# Standard error of best focus from a quadratic Bossung fit

## Problem

An EUV focus scan at fixed dose covers a focus range $R$ with $N$ equally spaced settings, both end points included. The linewidth $w$ of a model feature is measured once at each setting, and a parabola is fitted to the readings by unweighted least squares. The vertex of the fitted parabola is the estimate of best focus.

Focus $z$ is measured from the centre of the scan. The true response is taken to be

$$w(z)=c+b\,(z-z_0)^2,\qquad b\neq 0,$$

where $z_0$ is best focus and $c$ is the linewidth there. The curvature parameter $b$ is the coefficient of $z^2$, so the second derivative of $w$ is $2b$. The focus settings carry no error. The linewidth readings carry independent errors of zero mean and common standard deviation $s$.

| Quantity | Symbol | Value |
|---|---|---|
| Focus range | $R$ | 120 nm |
| Number of foci | $N$ | 61 |
| Linewidth noise, one standard deviation | $s$ | 0.4 nm |
| Curvature parameter (assumed) | $b$ | 0.001 nm⁻¹ |
| Best focus from scan centre (assumed) | $z_0$ | 15 nm |
| Target standard error for part (d) | $t$ | 0.5 nm |

Find:

- **(a)** the standard error of best focus, to first order in the noise and for densely spaced foci;
- **(b)** its value if a scan with the same $R$ and $N$ is centred on best focus;
- **(c)** the first-order standard error for the actual grid of 61 foci, without the dense-spacing approximation;
- **(d)** a number of foci over the same range that meets the target $t$, for the offset scan and for the centred scan.

## Result

For densely and uniformly spaced foci,

$$\boxed{\;\operatorname{var}(\hat z_0)=\frac{3s^2}{b^2NR^2}\left(1+\frac{60\,z_0^2}{R^2}\right)\;}$$

The standard error is the square root of this variance. With the data above:

| Part | Answer |
|---|---|
| (a) Offset scan, dense formula | 1.03 nm |
| (b) Centred scan, dense formula | 0.739 nm |
| (c) Offset scan, actual grid | 1.00 nm |
| (d) Sufficient number of foci, offset scan | 259 |
| (d) Sufficient number of foci, centred scan | 134 |

These values belong to the model with the assumed $b$ and $z_0$.

## Solution

### 1. The fitted coefficients and their errors

Expanding the response gives

$$w(z)=A_0+A_1z+A_2z^2,\qquad A_1=-2bz_0,\qquad A_2=b.$$

The vertex is therefore at $z_0=-A_1/(2A_2)$, and its estimate is $\hat z_0=-\hat A_1/(2\hat A_2)$.

The foci $z_i$ lie symmetrically about zero, so $\sum z_i=\sum z_i^3=0$. Let

$$m_2=\frac1N\sum_i z_i^2,\qquad q_i=z_i^2-m_2 .$$

The same parabola can be written as

$$w(z_i)=(A_0+A_2m_2)+A_1z_i+A_2q_i .$$

The three regressors $1$, $z_i$ and $q_i$ are mutually orthogonal: $\sum z_i=0$, $\sum q_i=0$ by the definition of $m_2$, and $\sum z_iq_i=\sum z_i^3-m_2\sum z_i=0$. The normal equations then separate:

$$\hat A_1=\frac{\sum z_iw_i}{\sum z_i^2},\qquad \hat A_2=\frac{\sum q_iw_i}{\sum q_i^2}.$$

Both estimates are linear in the readings. Since the reading errors are independent with variance $s^2$,

$$\operatorname{var}(\hat A_1)=\frac{s^2}{\sum z_i^2},\qquad \operatorname{var}(\hat A_2)=\frac{s^2}{\sum q_i^2},\qquad \operatorname{cov}(\hat A_1,\hat A_2)=\frac{s^2\sum z_iq_i}{\sum z_i^2\,\sum q_i^2}=0 .$$

### 2. From the coefficients to best focus

Write $\hat A_1=-2bz_0+\delta_1$ and $\hat A_2=b+\delta_2$. Substitution into the vertex formula gives

$$\hat z_0-z_0=\frac{2bz_0-\delta_1}{2(b+\delta_2)}-z_0=-\frac{\delta_1+2z_0\delta_2}{2b\,(1+\delta_2/b)} .$$

The numerator is already of first order in the noise. To first order, the factor $1+\delta_2/b$ is replaced by 1:

$$\hat z_0-z_0\simeq-\frac{\delta_1}{2b}-\frac{z_0\,\delta_2}{b}.$$

The standard error is here the standard deviation of this linear expression. The two coefficient errors are uncorrelated, so their contributions add in variance:

$$\operatorname{var}(\hat z_0)=\frac{\operatorname{var}(\hat A_1)}{4b^2}+\frac{z_0^2\operatorname{var}(\hat A_2)}{b^2}.$$

The first term comes from the error of the slope at the scan centre. The second comes from the error of the curvature, and it vanishes when best focus lies at the scan centre.

### 3. Densely spaced foci

For large $N$ at fixed $R$, the sums divided by $N$ approach averages over a uniform distribution on $[-R/2,R/2]$:

$$\frac1N\sum z_i^2\to\frac1R\int_{-R/2}^{R/2}z^2\,dz=\frac{R^2}{12},\qquad \frac1N\sum z_i^4\to\frac1R\int_{-R/2}^{R/2}z^4\,dz=\frac{R^4}{80}.$$

Because $\sum q_i^2=\sum z_i^4-Nm_2^2$,

$$\frac1N\sum q_i^2\to R^4\left(\frac1{80}-\frac1{144}\right)=\frac{R^4}{180}.$$

The coefficient variances become

$$\operatorname{var}(\hat A_1)=\frac{12s^2}{NR^2},\qquad \operatorname{var}(\hat A_2)=\frac{180s^2}{NR^4}.$$

Inserting them into the propagation formula gives

$$\operatorname{var}(\hat z_0)=\frac{3s^2}{b^2NR^2}+\frac{180\,s^2z_0^2}{b^2NR^4},$$

and taking out the first term yields the boxed result. As a check of units, $b$ is in nm⁻¹, so $b^2R^2$ is a pure number and the variance has the unit of $s^2$, nm².

### 4. Part (a): the offset scan

The slope $A_1$ is a linewidth divided by a focus and has no unit. Its standard error is

$$\sigma_1=\frac{\sqrt{12}\,s}{R\sqrt N},$$

which equals 0.00148. The standard error of the curvature parameter is

$$\sigma_2=\frac{\sqrt{180}\,s}{R^2\sqrt N},$$

which equals 4.77 × 10⁻⁵ nm⁻¹. Their contributions to the error of best focus are:

- from the slope, $\sigma_1/(2b)$ = 0.739 nm;
- from the curvature, $|z_0|\sigma_2/b$ = 0.716 nm.

Adding the squares gives a variance of 1.06 nm², and the square root is

**standard error = 1.03 nm.**

The two contributions are equal when $60z_0^2/R^2=1$, that is, at $|z_0|=R/\sqrt{60}$, or 15.5 nm for this range. The assumed offset is smaller than this, so the slope contributes the larger part.

How does the standard error grow as best focus moves away from the scan centre? The plot shows the dense-formula value and its two contributions against $z_0$, with $R$ = 120 nm, $N$ = 61, $s$ = 0.4 nm and $b$ = 0.001 nm⁻¹ held fixed. The total rises slowly at first from the constant slope contribution, then more steeply towards the curvature contribution, which is the larger of the two beyond the marked offset $R/\sqrt{60}$.

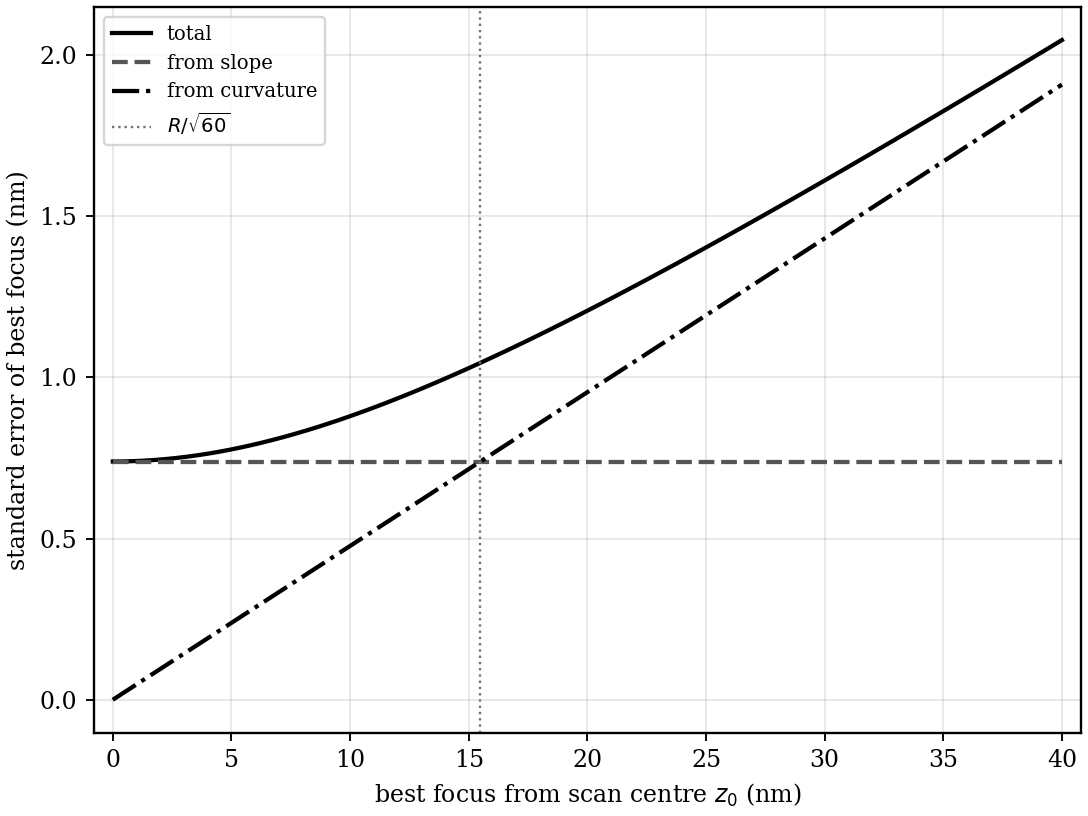

The size of the term dropped in step 2 can be read from the denominator $1+\delta_2/b$. If $\delta_2$ equals one standard error $\sigma_2$, the ratio $\delta_2/b$ is 4.77%. For that draw, the linear expression must be divided by 1.048 to recover the full displacement of the vertex.

### 5. Part (b): the centred scan

Moving the scan centre to best focus sets $z_0=0$ in the formula and leaves $s$, $b$, $N$ and $R$ unchanged. Hence

$$\sigma_{\text{centred}}=\frac{\sqrt3\,s}{|b|R\sqrt N},$$

which gives

**standard error = 0.739 nm.**

The ratio of the centred to the offset value is $(1+60z_0^2/R^2)^{-1/2}$ = 0.718. It depends on the offset and the range through $z_0/R$ and does not depend on the noise, the curvature or the number of foci.

### 6. Part (c): the actual grid

With both end points included, the spacing is $d=R/(N-1)$, here 2 nm, and the foci are

$$z_k=d\left(k-\frac{N-1}{2}\right),\qquad k=0,1,\dots,N-1 .$$

The power-sum formulas give

$$\sum z_k^2=\frac{d^2N(N^2-1)}{12},\qquad \sum z_k^4=\frac{d^4N(N^2-1)(3N^2-7)}{240}.$$

Subtracting $(\sum z_k^2)^2/N$ from the second sum gives

$$\sum q_k^2=\frac{d^4N(N^2-1)(N^2-4)}{180}.$$

With $d=R/(N-1)$, the propagation formula of step 2 becomes, for $N\ge3$,

$$\operatorname{var}(\hat z_0)=\frac{3s^2}{b^2NR^2}\left[f_1+\frac{60z_0^2}{R^2}f_2\right],$$

$$f_1=\frac{N-1}{N+1},\qquad f_2=\frac{(N-1)^3}{(N+1)(N^2-4)} .$$

Both factors tend to 1 as $N$ grows, which recovers the dense formula. For 61 foci they are $f_1$ = 0.9677 and $f_2$ = 0.9373, so

**standard error = 1.00 nm.**

The dense formula exceeds this value by 2.4%.

The sign of this difference is the same for every such grid with $N\ge3$. Clearly $f_1<1$. For $f_2$, the denominator minus the numerator is

$$(N+1)(N^2-4)-(N-1)^3=4N^2-7N-3 .$$

This equals 12 at $N=3$ and increases with $N$ from there on, so $f_2<1$ as well. The dense formula is therefore an upper bound on the first-order variance of a uniform grid that includes its end points.

### 7. Part (d): foci needed for the target

Requiring the dense variance to be at most $t^2$ and solving for $N$ gives

$$N\ge\frac{3s^2}{b^2R^2t^2}\left(1+\frac{60z_0^2}{R^2}\right).$$

For the offset scan the right-hand side is 258.3, which rounds up to **259 foci**. For the centred scan it is 133.3, which rounds up to **134 foci**.

These numbers are sufficient for grids with both end points included, because the dense formula bounds their first-order variance from above. With the grid formula of step 6, the standard errors are 0.4965 nm for the offset scan and 0.4950 nm for the centred scan, both below the target of 0.5 nm.